# Radiation-limited temperature of a wafer under an ion beam

A wafer that can lose heat by radiation alone warms under the beam until it radiates away the power it absorbs. With absorbed flux $q$, front and back emissivities $\varepsilon_f$ and $\varepsilon_b$, and large surroundings at $T_0$, it settles at

$$T_s=\left[T_0^4+\frac{q}{\sigma(\varepsilon_f+\varepsilon_b)}\right]^{1/4}.$$

The derivation below obtains this temperature, shows that the wafer approaches it, and finds what "large surroundings" and "one wafer temperature" require.

## 1. Premises and conventions

All temperatures are absolute. The area $A$ is that of **one face**, and $q=P/A$, where $P$ is the absorbed beam power. Fluxes leaving the wafer count as losses. The sum of the emissivities is written

$$E=\varepsilon_f+\varepsilon_b .$$

The premises are these:

1. The wafer is a flat plate of thickness $d$. It has no thermal contact with a support and exchanges no heat with a gas. Its rim exchanges no heat.
2. The beam power is steady and uniform over the front face. It is deposited at the front face, and all of it becomes heat.
3. Each face is opaque, diffuse and gray. Its emissivity is independent of wavelength, direction and temperature.
4. The surroundings are a closed wall of area $A_w$ and uniform temperature $T_0$. The wall is opaque, diffuse and gray with emissivity $\varepsilon_w>0$, and the radiation leaving it is uniform over its area.
5. "Large" surroundings means the limit $A/A_w\to0$ at fixed $\varepsilon_w$.
6. The wafer has a single temperature $T$. Section 6 replaces this premise by a bound on the difference between the two faces.

At least one face emits, so $E>0$, and the beam is on, so $q>0$.

## 2. Emission from one face

Planck's law gives the spectral radiance of a black surface at temperature $T$ as

$$B_\nu=\frac{2h\nu^3}{c^2}\,\frac{1}{e^{h\nu/k_BT}-1}.$$

Radiance is power per unit area normal to the ray, per unit solid angle and per unit frequency. The flux through the surface itself therefore carries a factor $\cos\theta$, with $\theta$ measured from the surface normal. Integration over the outward hemisphere gives

$$\int_0^{2\pi}d\varphi\int_0^{\pi/2}B_\nu\cos\theta\sin\theta\,d\theta=\pi B_\nu .$$

Now integrate over frequency with $x=h\nu/k_BT$:

$$\int_0^\infty \pi B_\nu\,d\nu=\frac{2\pi k_B^4T^4}{h^3c^2}\int_0^\infty\frac{x^3}{e^x-1}\,dx .$$

For $x>0$ the fraction $1/(e^x-1)$ equals the geometric series $\sum_{n\ge1}e^{-nx}$. Its terms are positive, so they may be integrated one by one:

$$\int_0^\infty\frac{x^3}{e^x-1}\,dx=\sum_{n=1}^\infty\frac{6}{n^4}=6\,\zeta(4)=\frac{\pi^4}{15}.$$

The black-body flux is thus

$$\sigma T^4,\qquad \sigma=\frac{2\pi^5k_B^4}{15h^3c^2}. \tag{1}$$

A gray face emits the fraction $\varepsilon$ of this at every frequency and in every direction. Its emitted flux is $\varepsilon\sigma T^4$.

Kirchhoff's law equates the absorptivity of a surface in local thermal equilibrium with its emissivity at the same frequency and direction. Since $\varepsilon$ depends on neither, the face absorbs the fraction $\varepsilon$ of any incident thermal radiation, whatever the temperature of its source. It reflects the fraction $1-\varepsilon$. This is the step in which grayness allows one number to describe both emission at $T$ and absorption of radiation from walls at $T_0$.

## 3. Radiation arriving from the surroundings

The wall receives its own radiation as well as radiation emitted and reflected by the wafer. To include these contributions, let the radiosity $J$ be the total flux leaving a surface, emitted plus reflected.

A flat face sees neither itself nor the other face. All radiation leaving it reaches the wall. View-factor reciprocity then says that the fraction of the wall's outgoing radiation that strikes one face is

$$r=\frac{A}{A_w}.$$

The remaining fraction $1-2r$ returns to the wall. The power striking one face is $A_w r J_w=AJ_w$, so the incident flux on each face is $J_w$.

The three radiosities obey

$$J_f=\varepsilon_f\sigma T^4+(1-\varepsilon_f)J_w,\qquad
J_b=\varepsilon_b\sigma T^4+(1-\varepsilon_b)J_w,$$

$$J_w=\varepsilon_w\sigma T_0^4+(1-\varepsilon_w)\left[(1-2r)J_w+r(J_f+J_b)\right].$$

Adding the first two gives $J_f+J_b=E\sigma T^4+(2-E)J_w$. With this sum, the square bracket becomes

$$(1-2r)J_w+rE\sigma T^4+r(2-E)J_w=J_w+rE(\sigma T^4-J_w).$$

Collecting the terms in $J_w$ yields

$$J_w=\frac{\varepsilon_w\,\sigma T_0^4+(1-\varepsilon_w)rE\,\sigma T^4}{\varepsilon_w+(1-\varepsilon_w)rE}. \tag{2}$$

The wall radiosity is a weighted mean of the black-body fluxes at $T_0$ and $T$. The weight of the wafer term is proportional to $r$. For large surroundings,

$$\lim_{r\to0}J_w=\sigma T_0^4 .$$

The wafer then receives black-body radiation at $T_0$ even though the wall itself need not be black.

## 4. Energy balance and steady temperature

Each face emits $\varepsilon\sigma T^4$ and absorbs $\varepsilon J_w$. The net radiative loss of the wafer, per unit area of one face, is the sum over both faces:

$$q_{\rm rad}=E(\sigma T^4-J_w).$$

In large surroundings this becomes

$$q_{\rm rad}=\sigma E(T^4-T_0^4).$$

At steady temperature the stored heat is constant, so $q=q_{\rm rad}$:

$$q=\sigma(\varepsilon_f+\varepsilon_b)(T_s^4-T_0^4).$$

Division by $\sigma E$ and the positive fourth root give

$$\boxed{T_s=\left[T_0^4+\frac{q}{\sigma(\varepsilon_f+\varepsilon_b)}\right]^{1/4}} \tag{3}$$

The loss increases strictly with $T$ for $T>0$, so this steady temperature is unique.

**Surroundings of finite size.** Insert equation (2) into the net loss before taking the limit:

$$q=\frac{\sigma(T^4-T_0^4)}{\dfrac1E+r\,\dfrac{1-\varepsilon_w}{\varepsilon_w}} .$$

Solving for the steady temperature gives

$$T^4=T_0^4+\frac q\sigma\left[\frac1E+\frac{A}{A_w}\,\frac{1-\varepsilon_w}{\varepsilon_w}\right]. \tag{4}$$

The second term in the bracket is the effect of the wall sending the wafer's own radiation back to it. It vanishes for a black wall at any $A_w$, and for any $\varepsilon_w>0$ as $A_w$ grows without limit.

**A floor set by radiation.** No emissivity exceeds 1, hence $E\le2$. Equation (3) then implies

$$T_s\ge\left[T_0^4+\frac{q}{2\sigma}\right]^{1/4}. \tag{5}$$

Under the stated premises, no change of surface finish can take the wafer below this temperature at the same absorbed flux.

**Sensitivity.** Differentiating equation (3) with respect to $q$ gives $4T_s^3\,dT_s=dq/(\sigma E)$. Since $1/(\sigma E)=(T_s^4-T_0^4)/q$,

$$\frac{\partial\ln T_s}{\partial\ln q}=\frac14\left(1-\frac{T_0^4}{T_s^4}\right),\qquad
\frac{\partial\ln T_s}{\partial\ln E}=-\frac14\left(1-\frac{T_0^4}{T_s^4}\right). \tag{6}$$

The second relation follows because $q$ and $E$ enter through the ratio $q/E$. A small fractional error in the emissivity sum therefore causes less than a quarter of that fractional error in absolute temperature.

## 5. Why and how fast the wafer settles

Let $C$ be the heat capacity per unit area of one face. For a constant heat capacity per volume $c_V$, it is $C=c_Vd$. Energy conservation in large surroundings reads

$$C\frac{dT}{dt}=q-\sigma E(T^4-T_0^4)=\sigma E(T_s^4-T^4).$$

The right side is positive below $T_s$ and negative above it. The wafer therefore moves toward $T_s$ from either side.

For a start at $T_0$, define

$$u=\frac{T}{T_s},\qquad u_0=\frac{T_0}{T_s},\qquad \tau=\frac{C}{4\sigma E T_s^3}.$$

The balance becomes

$$\frac{du}{dt}=\frac{1-u^4}{4\tau}.$$

Separating the variables and using

$$\frac1{1-u^4}=\frac12\left[\frac1{1-u^2}+\frac1{1+u^2}\right]$$

gives the time needed to reach $u<1$:

$$t=2\tau\left[\operatorname{artanh}u-\operatorname{artanh}u_0+\arctan u-\arctan u_0\right]. \tag{7}$$

As $u\to1$, the first term grows without limit. The temperature thus approaches $T_s$ as $t\to\infty$. Near the end of the approach, $1-u^4=4(1-u)$ to first order in $1-u$, so the remaining difference decays as $e^{-t/\tau}$.

## 6. Replacing the single-temperature premise by a bound

Now let the front and back faces have different steady temperatures $T_f$ and $T_b$. Heat enters at the front, and the part lost at the back must cross the wafer. Call this conducted flux $j$. In large surroundings,

$$j=\varepsilon_b\sigma(T_b^4-T_0^4),\qquad
q=\varepsilon_f\sigma(T_f^4-T_0^4)+j .$$

First, the back cannot be colder than the surroundings. If $T_b<T_0$ held with $\varepsilon_b>0$, then $j<0$ and Fourier's law would require $T_f<T_b<T_0$. Both net losses would be at most zero, in conflict with $q>0$. If $\varepsilon_b=0$, then $j=0$ and the faces have equal temperatures, which lie above $T_0$. In every case $j\ge0$ and $T_f\ge T_b\ge T_0$.

Second, compare the two-face balance with equation (3). Both describe the same $q$, so

$$\varepsilon_fT_f^4+\varepsilon_bT_b^4=(\varepsilon_f+\varepsilon_b)T_s^4 .$$

Thus $T_s^4$ is a weighted mean of $T_f^4$ and $T_b^4$, which proves

$$T_b\le T_s\le T_f .$$

Third, $T_b\le T_s$ limits the conducted flux:

$$j\le\varepsilon_b\sigma(T_s^4-T_0^4)=\frac{\varepsilon_b}{E}\,q .$$

There is no heat source between the faces, so $j$ is uniform through the thickness. If the thermal conductivity is nowhere below $k_{\min}>0$, integrating Fourier's law from front to back gives

$$T_f-T_b=\int_0^d\frac{j}{k}\,dz\le\frac{\varepsilon_b}{\varepsilon_f+\varepsilon_b}\,\frac{qd}{k_{\min}}. \tag{8}$$

Both face temperatures lie within this distance of $T_s$. The single-temperature result is recovered when the right side tends to zero.

## 7. Illustration: oxygen implantation into a silicon wafer

A wafer of diameter $D$ has one-face area $A=\pi D^2/4$. An ion of charge $ze$ accelerated through a voltage $V$ gains energy $zeV$. At a current $I$, the number of ions arriving per unit time is $I/(ze)$, so their power is $IV$. Here the full kinetic energy is taken as absorbed, which gives $P=IV$. The ions are O⁺, with $z=1$, and each delivers one oxygen atom.

| Quantity | Value | Status |
|---|---:|---|
| Wafer diameter $D$ | 200 mm | given |
| Wafer thickness $d$ | 0.725 mm | given |
| Absorbed power $P$ | 1000 W | given |
| Wall temperature $T_0$ | 300 K | given |
| Acceleration voltage $V$ | 200000 V | given |
| Oxygen dose | 10¹⁸ cm⁻² | given |
| Front emissivity $\varepsilon_f$ | 0.7 | assumed |
| Back emissivity $\varepsilon_b$ | 0.6 | assumed |
| Lower bound on conductivity $k_{\min}$ | 20 W/(m K) | assumed |
| Heat capacity per volume $c_V$ | 2 × 10⁶ J/(m³ K) | assumed |

The assumed values define a model wafer, and the temperatures and times below belong to that model.

**Absorbed flux.** The face area is 314 cm², so

$$q=\frac{P}{\pi D^2/4}$$

equals 3.18 W/cm². The beam current on the wafer is $P/V$, or 5 mA.

**Steady temperature.** The emissivity sum is 1.30. Equation (3) gives

**$T_s$ = 814 K.**

By equation (5), the floor for the same flux and wall temperature is 733 K. By equation (6), the fractional change of $T_s$ per small fractional change of absorbed power is 0.245.

Equation (3), the steady energy balance solved for $T_s$, is plotted against absorbed power for the model wafer and for the same wafer with $\varepsilon_b=0$, together with the floor of equation (5). The wafer diameter is fixed at 200 mm, the wall temperature at 300 K and the front emissivity of the two wafers at 0.7. All three curves start at the wall temperature and flatten as the power grows, and the wafer that emits only from its front is the hottest at every power above zero.

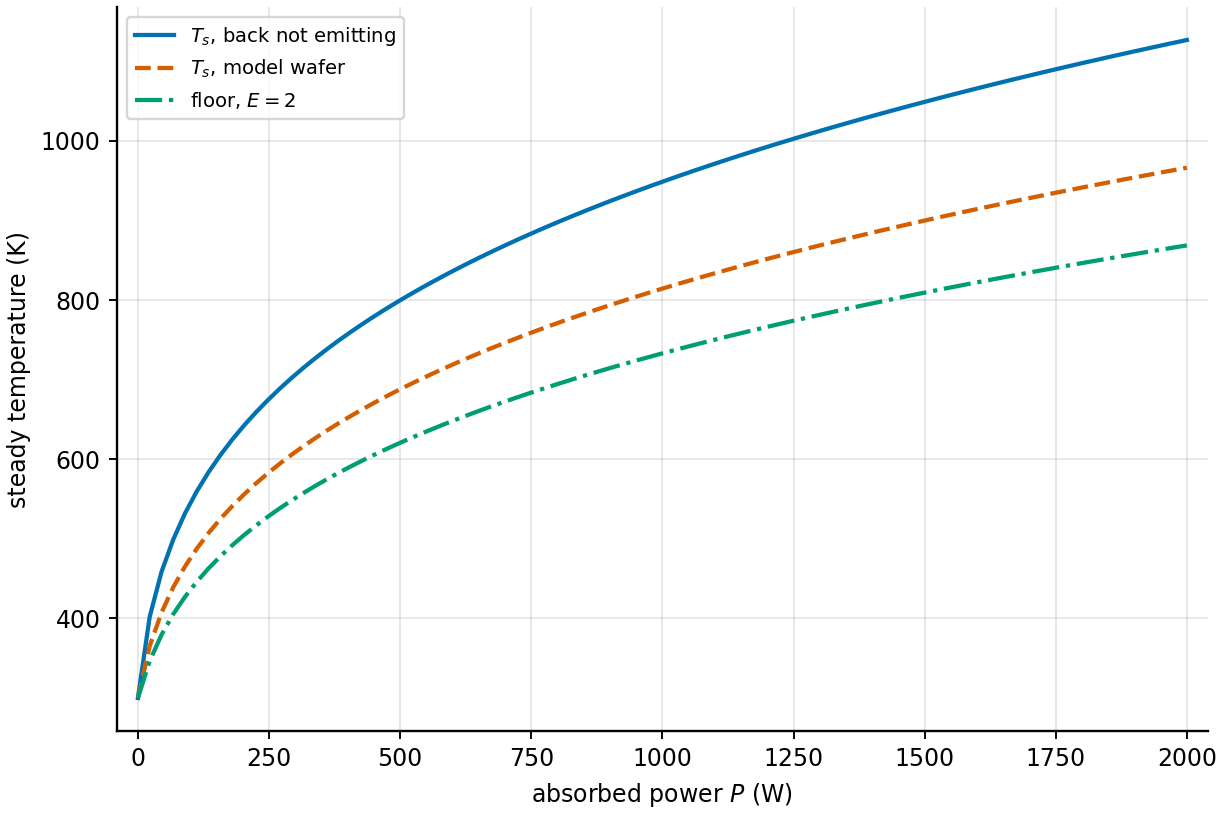

**Difference between the faces.** Equation (8) limits the front-to-back difference to 0.533 K. The temperature $T_s$ lies between the two face temperatures.

**Size of the surroundings.** For an assumed wall area of 2 m² and an assumed wall emissivity of 0.5, equation (4) gives a temperature 4.05 K above the large-surroundings value.

**Approach to the steady state.** The relaxation time $\tau$ is 9.1 s. Starting from the wall temperature, the model wafer reaches a fraction 0.99 of its absolute steady temperature after 49 s, according to equation (7).

The time to deliver the dose $N$ follows from the number of ions required, $NA$, and the arrival rate $I/e$:

$$t_{\rm dose}=\frac{NeA}{I}.$$

This is 1.01 × 10⁴ s. The heating time just found is less than one hundredth of it, so the model wafer receives more than 99/100 of the dose at temperatures between that fraction of $T_s$ and $T_s$ itself.